# A causal self-energy can contain diagrams of the wrong sign

The exact self-energy of an electron satisfies $\mathrm{Im}\,\Sigma(z)\le 0$ throughout the upper half-plane. Many expect each Feynman diagram to obey this too. A third-order diagram, in which two particles scatter repeatedly, need not.

## Where the sign changes

Two successive pair states give a product of poles, which splits into terms of opposite sign:

$$\frac{1}{(z-a)(z-b)}=\frac{1}{a-b}\left[\frac{1}{z-a}-\frac{1}{z-b}\right].$$

Thermal occupations change the two strengths; in the example below they leave the signs opposite. With $a>b$ and $P,Q>0$,

$$\Sigma_3=\frac{P}{z-a}-\frac{Q}{z-b},\qquad
\mathrm{Im}\,\Sigma_3=\mathrm{Im}\,z\left[\frac{Q}{|z-b|^2}-\frac{P}{|z-a|^2}\right].$$

The sign therefore changes where

$$\frac{|z-a|^2}{|z-b|^2}=\frac{P}{Q}.$$

For $P=Q$ this is a vertical line midway between the poles. Otherwise it is an arc of a circle, bending towards the weaker pole.

The map shows $\Sigma_3$ for one set of intermediate states with model energies, at temperature $T=0.2$ eV; a lattice self-energy would sum over many such sets.

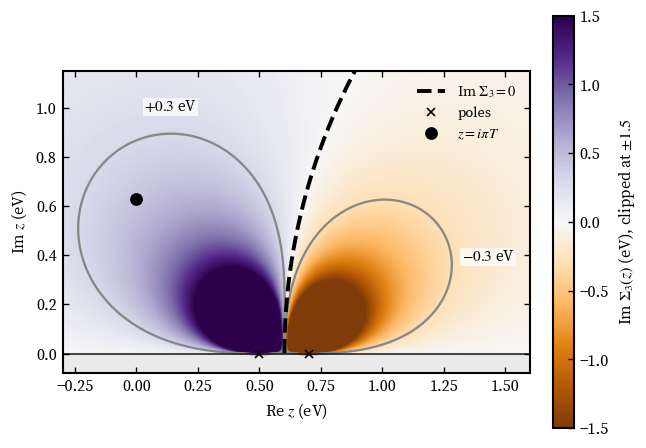

## Test

The crosses mark $b=0.5$ and $a=0.7$ eV. Follow the dashed line up to $\mathrm{Im}\,z=1.0$ eV, where it has drifted to about $\mathrm{Re}\,z=0.82$ eV. This point gives

$$\frac PQ\approx\frac{0.12^2+1}{0.32^2+1}\approx0.92.$$

The calculated strengths, $P=1.24$ and $Q=1.35\ \text{eV}^2$, give the same ratio.

Now take the imaginary axis. Every point on it lies closer to $b$ than to $a$, so the distance ratio exceeds 1, and hence $P/Q$. One sign must hold at all positive Matsubara frequencies. The colour under the black dot, the lowest of them, tells you which, and the grey contour around it sets a minimum size.

That sign is no evidence of a coding error: causality constrains the full self-energy, not this diagram alone.